# Statistical limit of ligand exchange: comments in the margin

**Conventions.** A gaseous centre M carries $n\ge 2$ one-site ligands, each X or L. The species $\mathrm{MX}_{n-j}\mathrm{L}_j$, with $j=0,\dots,n$, has mole fraction $y_j$ among the metal-bearing molecules, and no other gas is present. The fraction of all ligands that are L is

$$x=\frac1n\sum_{j=0}^n j\,y_j ,\qquad 0<x<1 .$$

The gas is ideal, with temperature $T$ and total pressure $p$ fixed. The standard pressure is $p^\circ$, and $\mu_j=\mu_j^\circ+RT\ln(y_jp/p^\circ)$. Logarithms are natural, $0\ln 0=0$, and Gibbs energies are per mole of M. The abbreviation

$$h(x)=-x\ln x-(1-x)\ln(1-x)$$

is positive for $0<x<1$.

## 1. Beside the words “the exchange is thermoneutral”

**Problem.** Zero reaction enthalpy leaves the reaction entropy open. State a premise that fixes it, and find the standard chemical potentials $\mu_j^\circ$.

**Solution.** If $\Delta H^\circ=0$, then $\Delta G^\circ=-T\Delta S^\circ$, and nothing has yet been said about $\Delta S^\circ$. The premise must therefore concern the whole partition function.

Let all species share one skeleton of $n$ equivalent sites, whose rotation group has order $\sigma_0$. A pattern $i$ is an arrangement of $n-j$ ligands X and $j$ ligands L, with rotated copies counted as the same pattern. Its molecular partition function at standard pressure is $Q_i/\sigma_i$, where $\sigma_i$ is the number of skeleton rotations that leave the pattern unchanged. Energies are counted from the separated atoms. The premise is

$$Q_i=Q_0\,r^{\,j}\quad\text{for each pattern with } j \text{ ligands L},$$

with $r$ dependent on temperature but not on $j$ or on the pattern. Replacing one X by L then costs the same wherever it happens. An internal symmetry number of the ligand L enters once per L and is part of $r$.

Patterns with the same $j$ are isomers. In equilibrium with one another they act as one species whose partition function is the sum

$$q_j=\sum_i\frac{Q_i}{\sigma_i}=\frac{Q_0r^j}{\sigma_0}\sum_i\frac{\sigma_0}{\sigma_i}.$$

The remaining sum is a count. With labelled sites there are $\binom nj$ placements of the ligands L. By the orbit–stabiliser theorem, the skeleton rotations turn a placement of pattern $i$ into $\sigma_0/\sigma_i$ different placements. Each placement belongs to one pattern, mirror-image patterns that no rotation connects being counted separately. Hence

$$\sum_i\frac{\sigma_0}{\sigma_i}=\binom nj .$$

For a tetrahedral skeleton, $\sigma_0=12$ and the symmetry numbers for $j=0,\dots,4$ are $12,3,2,3,12$. The weights are $1,4,6,4,1$. For an octahedral skeleton with $j=2$, the trans and cis patterns give $24/8+24/2=15=\binom62$.

Since $\mu_j^\circ=-RT\ln q_j$ up to a term common to all species, and since $\binom n0=\binom nn=1$,

$$\boxed{\;\mu_j^\circ=\Bigl(1-\frac jn\Bigr)\mu_0^\circ+\frac jn\,\mu_n^\circ-RT\ln\binom nj\;}$$

The first two terms cancel from every exchange reaction, because it conserves M, X and L. What is left of $\Delta G^\circ/T$ is independent of temperature. The Gibbs–Helmholtz equation then gives $\Delta H^\circ=0$, so the premise contains thermoneutrality and also fixes the entropy.

## 2. Beside the words “so the equilibrium constant is one”

**Problem.** For $1\le j\le n-1$, find the equilibrium constant of

$$2\,\mathrm{MX}_{n-j}\mathrm{L}_j\rightleftharpoons \mathrm{MX}_{n-j+1}\mathrm{L}_{j-1}+\mathrm{MX}_{n-j-1}\mathrm{L}_{j+1}.$$

**Solution.** The linear part of $\mu_j^\circ$ cancels. The counting part gives

$$K_j=\frac{\binom n{j-1}\binom n{j+1}}{\binom nj^2}.$$

The two ratios needed are

$$\frac{\binom n{j-1}}{\binom nj}=\frac{j}{n-j+1},\qquad \frac{\binom n{j+1}}{\binom nj}=\frac{n-j}{j+1},$$

so that

$$K_j=\frac{j(n-j)}{(j+1)(n-j+1)} .$$

The denominator equals $j(n-j)+n+1$, which exceeds the numerator. Each $K_j$ is therefore below one, although $\Delta H^\circ=0$. For $n=4$ the three constants are $3/8$, $4/9$ and $3/8$.

The opposite tendency appears when the unmixed molecules react:

$$\mathrm{MX}_n+\mathrm{ML}_n\rightleftharpoons\mathrm{MX}_{n-1}\mathrm{L}+\mathrm{MXL}_{n-1},\qquad K=\binom n1\binom n{n-1}=n^2 .$$

Both results come from the numbers of placements. In the first reaction $\binom nj^2$ exceeds the product $\binom n{j-1}\binom n{j+1}$ of its neighbours; in the second each product molecule has $n$ placements and each reactant molecule has one.

## 3. Beside the words “the species follow a binomial law”

**Problem.** Derive the equilibrium fractions at fixed $x$, and show that they give a minimum of $G$.

**Solution.** Insert $\mu_j^\circ$ into $G=\sum_j y_j\mu_j$. The linear terms add up to a quantity that depends on $x$ but not on how the ligands are distributed:

$$G=G_{\rm S}+RT\,g,\qquad g=\sum_{j=0}^n y_j\ln\frac{y_j}{\binom nj},$$

$$G_{\rm S}=(1-x)\mu_0^\circ+x\mu_n^\circ+RT\ln\frac p{p^\circ}.$$

It remains to minimise $g$ under the two constraints $\sum_jy_j=1$ and $\sum_jj\,y_j=nx$. With multipliers $\lambda$ and $\kappa$, stationarity reads

$$\ln\frac{y_j}{\binom nj}+1=\lambda+\kappa j .$$

Thus $y_j=A\binom nj z^j$, with $A=e^{\lambda-1}$ and $z=e^\kappa$. The first constraint gives $A(1+z)^n=1$. The second gives

$$\frac{nz}{1+z}=nx\quad\Longrightarrow\quad z=\frac{x}{1-x},\qquad A=(1-x)^n .$$

The result is

$$\boxed{\;y_j=\binom nj x^j(1-x)^{n-j}\;}$$

The second derivatives of $g$ are $1/y_j>0$ on the diagonal and zero elsewhere, so $g$ is strictly convex. The constraints are linear. The stationary point is therefore the unique minimum.

The formula says that each site carries L with probability $x$, independently of the other sites. The independence was not put in as a statement about probabilities; it follows from the linear cost of replacement and the count of placements.

For $n=2$ the constraints leave one free variable: $y_0=1-x-y_1/2$ and $y_2=x-y_1/2$. Setting the derivative of $g$ with respect to $y_1$ to zero gives $y_1^2=4y_0y_2$, whose solution is $y_1=2x(1-x)$, in agreement with the law.

## 4. Beside the words “scrambling lowers the Gibbs energy”

**Problem.** Lowers it from where? Compare three states with the same $T$, $p$ and $x$:

- **S**, separate: pure $\mathrm{MX}_n$ and pure $\mathrm{ML}_n$ in two vessels, each at pressure $p$;
- **U**, unscrambled: the two gases mixed at total pressure $p$, with no ligand exchanged;
- **E**, equilibrium: the mixture after complete exchange.

**Solution.** In state S there are $1-x$ moles of $\mathrm{MX}_n$ and $x$ moles of $\mathrm{ML}_n$ per mole of M. The Gibbs energy is the $G_{\rm S}$ of comment 3.

In state U the nonzero fractions are $y_0=1-x$ and $y_n=x$, both with weight one. Hence $g=-h(x)$ and

$$G_{\rm U}-G_{\rm S}=-RT\,h(x).$$

In state E the binomial coefficient cancels inside the logarithm:

$$g=\sum_jy_j\bigl[j\ln x+(n-j)\ln(1-x)\bigr]=n\bigl[x\ln x+(1-x)\ln(1-x)\bigr]=-n\,h(x).$$

This step used $\sum_jj\,y_j=nx$. Therefore

$$\boxed{\;G_{\rm E}-G_{\rm S}=-nRT\,h(x),\qquad G_{\rm E}-G_{\rm U}=-(n-1)RT\,h(x)\;}$$

The factor $n$ belongs to mixing and exchange together. The exchange itself has the factor $n-1$, because one share $RT\,h(x)$ was already released when the gases mixed. Setting $n=1$ in the formulas confirms the division: a centre with one ligand has no mixed species, and the exchange term vanishes.

The largest lowering follows from

$$h'(x)=\ln\frac{1-x}{x},\qquad h''(x)=-\frac1{x(1-x)}<0 .$$

The maximum lies at $x=1/2$, where $h=\ln2$. The lowering is thus at most $nRT\ln2$ from the separate gases, and at most $(n-1)RT\ln2$ from the unscrambled mixture.

## 5. Beside the words “entropy of mixing”

**Problem.** The usual mixing entropy of $n+1$ ideal gases is $-R\sum_jy_j\ln y_j$. Why does this sum alone not give $nR\,h(x)$?

**Solution.** Splitting the logarithm in $-Rg$ gives

$$nR\,h(x)=-R\sum_jy_j\ln y_j+R\sum_jy_j\ln\binom nj .$$

The first sum is the entropy of mixing different molecules. The second is the entropy of arranging ligands within the molecules. It is positive, because $\binom nj>1$ for every mixed species. Leaving it out would underestimate the lowering of $G$.

The whole lowering is entropic. If the premise of comment 1 holds over a temperature interval, differentiation at fixed $p$ and $x$ gives

$$S_{\rm E}-S_{\rm S}=-\frac{\partial(G_{\rm E}-G_{\rm S})}{\partial T}=nR\,h(x),$$

and then $H_{\rm E}-H_{\rm S}=(G_{\rm E}-G_{\rm S})+T(S_{\rm E}-S_{\rm S})=0$.

## 6. Beside the words “the mixture then scrambles”

**Problem.** Is the way from U to E downhill throughout? Consider the compositions $y_j(s)=(1-s)y_j^{\rm U}+s\,y_j^{\rm E}$ with $0\le s\le1$.

**Solution.** Both end states satisfy the two linear constraints, so each intermediate composition does too. Along this line $g$ is a strictly convex function of $s$ with its minimum at $s=1$. It therefore decreases all the way from $s=0$ to $s=1$.

Near $s=0$ the mixed species contribute to the slope $dg/ds$ the terms

$$\sum_{j=1}^{n-1}y_j^{\rm E}\left[\ln\frac{s\,y_j^{\rm E}}{\binom nj}+1\right],$$

which tend to $-\infty$ as $s\to0$, while the terms for $j=0$ and $j=n$ stay finite. The first mixed molecules thus bring the steepest gain. Convexity also gives $g(1/2)<\tfrac12[g(0)+g(1)]$: at $s=1/2$, more than half of the exchange term has been released.

## 7. Beside the words “the volatile product leaves the surface”

**Problem.** How does exchange in the gas change the chemical potential of $\mathrm{MX}_n$? What follows for the vapour above pure condensed $\mathrm{MX}_n$, if no other species dissolves in it?

**Solution.** The binomial law gives $y_0=(1-x)^n$. Relative to pure $\mathrm{MX}_n$ gas at pressure $p$,

$$\Delta\mu_0=nRT\ln(1-x),$$

and likewise $\Delta\mu_n=nRT\ln x$ relative to pure $\mathrm{ML}_n$. These values reproduce comment 4, since $(1-x)\Delta\mu_0+x\,\Delta\mu_n=-nRT\,h(x)$.

At fixed $p$ and $x$, exchange changes the partial pressure of $\mathrm{MX}_n$ from $(1-x)p$ to $(1-x)^np$. It is multiplied by $(1-x)^{n-1}$.

Now let the condensed phase hold this partial pressure at a value $p_*$, with the small effect of total pressure on the condensed phase set to zero as a premise. The total pressure of metal-bearing gas is $p_*/(1-x)$ without exchange and $p_*/(1-x)^n$ with it. At equal $x$ and $T$, exchange multiplies the amount of metal held in a given gas volume by $(1-x)^{-(n-1)}$. This factor exceeds one, so the exchange assists volatilisation.

## 8. Tin tetrachloride and tetramethyltin at 450 K

**Problem.** Two gas feeds are brought to exchange equilibrium at 450 K and constant pressure. Feed A contains 3 mol $\mathrm{SnCl_4}$ and 1 mol $\mathrm{Sn(CH_3)_4}$. Feed B contains equal amounts of the two. Find the composition and the lowering of $G$ in the statistical limit.

**Solution.** The model assumes an ideal gas, a common tetrahedral skeleton, the premise of comment 1, and exchange of whole methyl groups with chlorine as the sole reaction. The results below are those of this model. Here $n=4$, X is Cl and L is $\mathrm{CH_3}$. The threefold internal symmetry of each methyl group enters as $3^j$ in the symmetry number and is absorbed in $r^j$.

Both feed molecules carry four ligands, so $x$ equals the mole fraction of tetramethyltin in the feed: $x=$ 0.250 for A and $x=1/2$ for B. The binomial law gives the equilibrium mole fractions:

| Species | Weight | Feed A | Feed B |
|---|---:|---:|---:|
| $\mathrm{SnCl_4}$ | 1 | 0.316 | 0.0625 |
| $\mathrm{SnCl_3(CH_3)}$ | 4 | 0.422 | 0.250 |
| $\mathrm{SnCl_2(CH_3)_2}$ | 6 | 0.211 | 0.375 |
| $\mathrm{SnCl(CH_3)_3}$ | 4 | 0.0469 | 0.250 |
| $\mathrm{Sn(CH_3)_4}$ | 1 | 0.00391 | 0.0625 |

In feed A the most abundant species is $\mathrm{SnCl_3(CH_3)}$; in feed B it is $\mathrm{SnCl_2(CH_3)_2}$. The partial pressure of $\mathrm{SnCl_4}$ in A falls to 0.422 of its value in the unscrambled mixture.

The three mixed species peak one after another as $x$ grows, $\mathrm{SnCl_3(CH_3)}$ at the composition of feed A and $\mathrm{SnCl_2(CH_3)_2}$ at that of feed B. The curves are the equilibrium mole fractions $y_j$ of the binomial law with $n=4$ held fixed, and the vertical lines mark the two feeds.

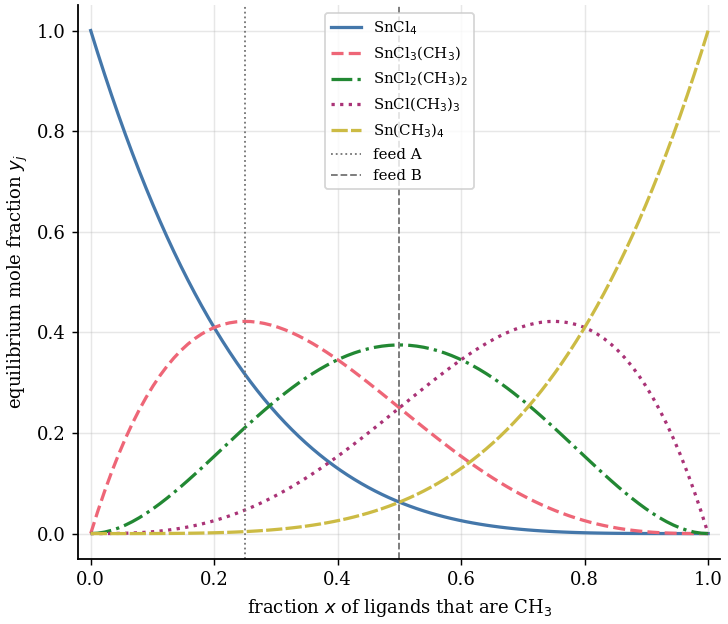

With $RT=$ 3.74 kJ/mol, the Gibbs energy falls by these amounts per mole of tin:

| Step | Formula | Feed A, kJ/mol | Feed B, kJ/mol |
|---|---|---:|---:|
| Mixing, S to U | $RT\,h$ | 2.10 | 2.59 |
| Exchange, U to E | $3RT\,h$ | 6.31 | 7.78 |
| Together, S to E | $4RT\,h$ | 8.42 | 10.4 |

Feed B attains the maximum, $4RT\ln2$ from the separate gases and $3RT\ln2$ from the unscrambled mixture. On the straight path of comment 6, the composition at $s=1/2$ has already released a fraction 0.739 of the exchange term for feed B.

For the whole of feed A, which contains 4 mol of tin, exchange after mixing lowers $G$ by 25.2 kJ. Within the model this is entirely an entropy gain, and the reaction releases no heat at constant pressure.